How does the dipole fluctuation of simulated acetonitrile respond to the boundary, the temperature and the box size?

I simulate a rigid, non-polarisable model of liquid acetonitrile with Ewald sums. Its assumed parameters are a molecular dipole μ = 4 debye and a static relative permittivity ε = 35 at T = 300 K, with N = 500 molecules in a cubic box of assumed volume V = 45 nm³. I obtain ε from the fluctuation of the total dipole M, using a tin-foil boundary. What happens to that fluctuation if I lower the permittivity ε′ of the surroundings, make the liquid more polar, heat it, or double the box? And does ε′ affect my error bar on ε?

Answer

The boundary adds a restoring force on M to the one that the liquid supplies itself.

Premises

Take classical canonical sampling of an isotropic liquid of neutral molecules, in SI units. The response is linear, and the box is large enough for macroscopic electrostatics to hold, with an ε that depends on neither V nor ε′. The periodic copies of the box fill a large sphere embedded in a continuum of permittivity ε′. Write χ = ε − 1, P = M/V and ⟨δM²⟩ = ⟨M²⟩ − ⟨M⟩². All numbers below belong to the assumed model.

The fluctuation formula

A sphere of radius a with uniform polarisation P produces a uniform field E₁ inside itself. With θ measured from P, the potential is −E₁r cos θ inside and −E₁a³ cos θ/r² outside, and the two match at r = a. Continuity of the radial displacement requires ε₀E₁ + P = −2ε₀ε′E₁, so

E₁ = −λP/ε₀, with λ = 1/(2ε′ + 1).

Building up M against this field costs λM²/(2ε₀V) per box. Tin foil means ε′ → ∞ and λ = 0. With U₀ the tin-foil energy and E₀ a uniform applied field acting on the molecules, the energy is

U = U₀ + λM²/(2ε₀V) − M·E₀.

Put E₀ along z. In a non-polarisable fluid M depends on the coordinates and not on the field, so differentiating the Boltzmann average at E₀ = 0 gives

∂⟨M_z⟩/∂E₀ = ⟨δM_z²⟩/(kT) = ⟨δM²⟩/(3kT).

The same response follows from electrostatics. The mean polarisation obeys P = ε₀χ(E₀ − λP/ε₀), hence P = ε₀χE₀/(1 + λχ). Equating the two responses gives Neumann's formula,

y ≡ ⟨δM²⟩/(3ε₀VkT) = χ/(1 + λχ) = (ε − 1)(2ε′ + 1)/(2ε′ + ε).   (1)

In Gaussian units the left side reads 4π⟨δM²⟩/(3VkT).

For reasoning, invert it: 1/y = 1/χ + λ. This is equipartition for the free energy (1/χ + λ)M²/(2ε₀V), in which the liquid contributes a stiffness 1/χ and the boundary a stiffness λ. The total stiffness exceeds the liquid's own by the factor

A = 1 + λχ, so that y = χ/A.

Change 1: lower ε′

Lowering ε′ raises λ and stiffens the restoring force, so the fluctuation must fall. The liquid's stiffness is 1/χ = 0.0294, against λ = 1/3 for vacuum. The boundary then dominates, and the fall should exceed a factor of ten.

Equation (1) gives, for four boundaries:

• Tin foil, ε′ = ∞: y = ε − 1 = 34, A = 1, ⟨δM²⟩ = 1.51 × 10⁴ debye².
• Matched, ε′ = ε: y = (ε − 1)(2ε + 1)/(3ε) = 23.0, the Kirkwood form; A = 1.48, ⟨δM²⟩ = 1.02 × 10⁴ debye².
• Vacuum, ε′ = 1: y = 3(ε − 1)/(ε + 2) = 2.76, A = 12.3, ⟨δM²⟩ = 1230 debye².
• ε′ = 0: y = 1 − 1/ε = 0.971, A = 35, ⟨δM²⟩ = 432 debye².

In the last case λ = 1, so without an applied field the displacement D = ε₀E₁ + P vanishes.

All four lines describe the same ε. To recover it, solve (1) as ε = 1 + y/(1 − λy). Applying the tin-foil relation ε = 1 + y to the vacuum run would return 3.76 instead of 35.

Change 2: make the liquid more polar

Raise χ by a fraction f at fixed T, V and ε′. Here and below, the matched boundary stays at ε′ = 35. The liquid becomes softer, so the fluctuation grows. The liquid's share of the total stiffness is 1/A, so the growth should weaken as A increases.

From (1), ∂ln y/∂ln χ = 1/A, and for a finite step

Δy/y = f/[1 + λχ(1 + f)].

A rise of 10% in χ increases ⟨δM²⟩ by 10% with tin foil, 6.5% with the matched boundary, 0.74% in vacuum and 0.26% at D = 0. Because 1/y > λ, the fluctuation saturates at finite ε′: y stays below 2ε′ + 1 however large ε becomes.

The permittivity ε′ of the surroundings is varied in the figure, which shows y from (1) for the model's ε = 35 and for liquids with ε = 10 and ε = 100. At small ε′ the boundary supplies most of the stiffness, so the three curves crowd together just below the ceiling 2ε′ + 1 and the fluctuation says little about the liquid. At large ε′ they separate, and each levels off at its own tin-foil value ε − 1, which is 34 for the model.

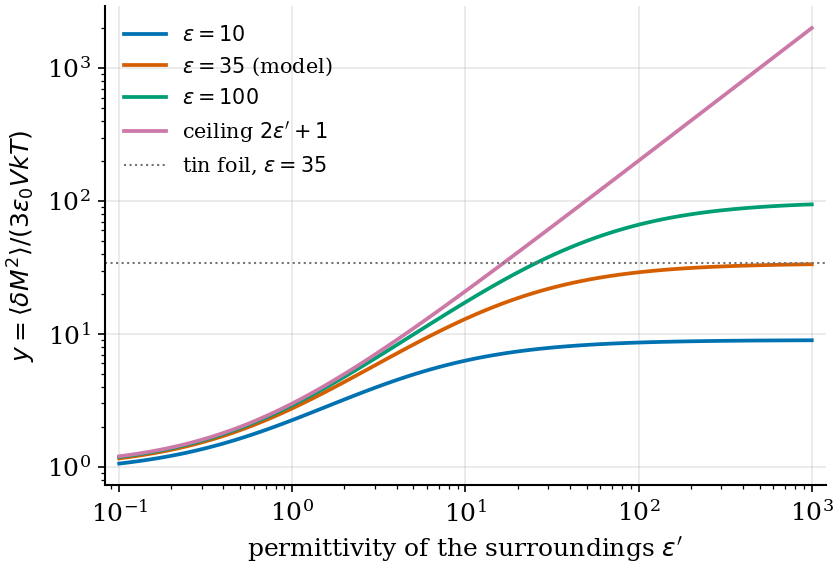

Change 3: heat at fixed volume

Suppose that χ ∝ T^(−s), with an assumed exponent s = 1.5. Two effects now compete. The thermal energy kT rises, which widens the distribution of M, while the liquid stiffens, which narrows it. With tin foil the stiffening wins, since s > 1. Where the boundary dominates, the total stiffness changes little and the thermal energy should win.

Since ⟨δM²⟩ = 3ε₀VkTy,

∂ln⟨δM²⟩/∂ln T = 1 − s/A.

The slope changes sign at A = s, that is at ε′ = [χ/(s − 1) − 1]/2 = 33.5. It is negative above this value of ε′ and positive below it.

Heating from 300 K to 330 K lowers ε to 30.5. Evaluating (1) at both temperatures shows that ⟨δM²⟩

• falls by 4.7% with tin foil,
• falls by 0.36% with the matched boundary,
• rises by 8.6% in vacuum,
• rises by 9.5% at D = 0.

The same change in the liquid thus moves the fluctuation in opposite directions under different boundaries.

Change 4: double the box at fixed density

Neither χ nor λ contains V, so y is unchanged and ⟨δM²⟩ doubles under each boundary. It becomes 3.03 × 10⁴ debye² with tin foil and 2450 debye² in vacuum. A larger box therefore leaves the ratio between the two intact.

The effect on an individual pair of molecules does shrink. Isotropy gives ⟨M⟩ = 0, so

⟨δM²⟩ = Nμ²[1 + (N − 1)⟨cos γ⟩],

where γ is the angle between two distinct dipoles and the average runs over all pairs. With ⟨δM²⟩/N fixed, ⟨cos γ⟩ scales as 1/(N − 1). On doubling, it goes from 0.00179 to 8.92 × 10⁻⁴ with tin foil, and from −0.00170 to −8.48 × 10⁻⁴ in vacuum.

Change 5: lower ε′ at fixed run length

By Change 2, a small relative error in y becomes a relative error A times larger in χ. A stiffer mode also relaxes faster, which supplies more independent samples. If the relaxation is A times faster, the error in y falls by √A, and the error in χ should grow by the net factor √A.

To calculate this, take M to be a Gaussian process, let the boundary respond instantaneously, and assume Debye relaxation in the internal field E,

τ dP/dt = −P + ε₀χE,

with an assumed τ = 4 ps. Without an applied field E = −λP/ε₀, so P decays with the time τ′ = τ/A. By Onsager's regression principle, each component of M has the normalised autocorrelation exp(−t/τ′).

For a Gaussian component of variance σ², its square then has the autocovariance 2σ⁴ exp(−2t/τ′). Averaging that square over a run of length L ≫ τ′ leaves the variance

(2/L) ∫₀^∞ 2σ⁴ exp(−2t/τ′) dt = 2σ⁴τ′/L.

The three components are independent, so y has the relative standard error √(2τ′/(3L)). Multiplying by Aχ gives, to first order in this error, the standard error of ε:

σ_ε = χ √(2Aτ/(3L)).

For L = 10 ns, σ_ε is 0.56 with tin foil, 0.68 with the matched boundary, 1.9 in vacuum and 3.3 at D = 0. The volume has dropped out, so doubling the box leaves these error bars unchanged. Among boundaries with ε′ ≥ 0, tin foil has the smallest A and hence the smallest error; the vacuum run must be 12.3 times as long to match it.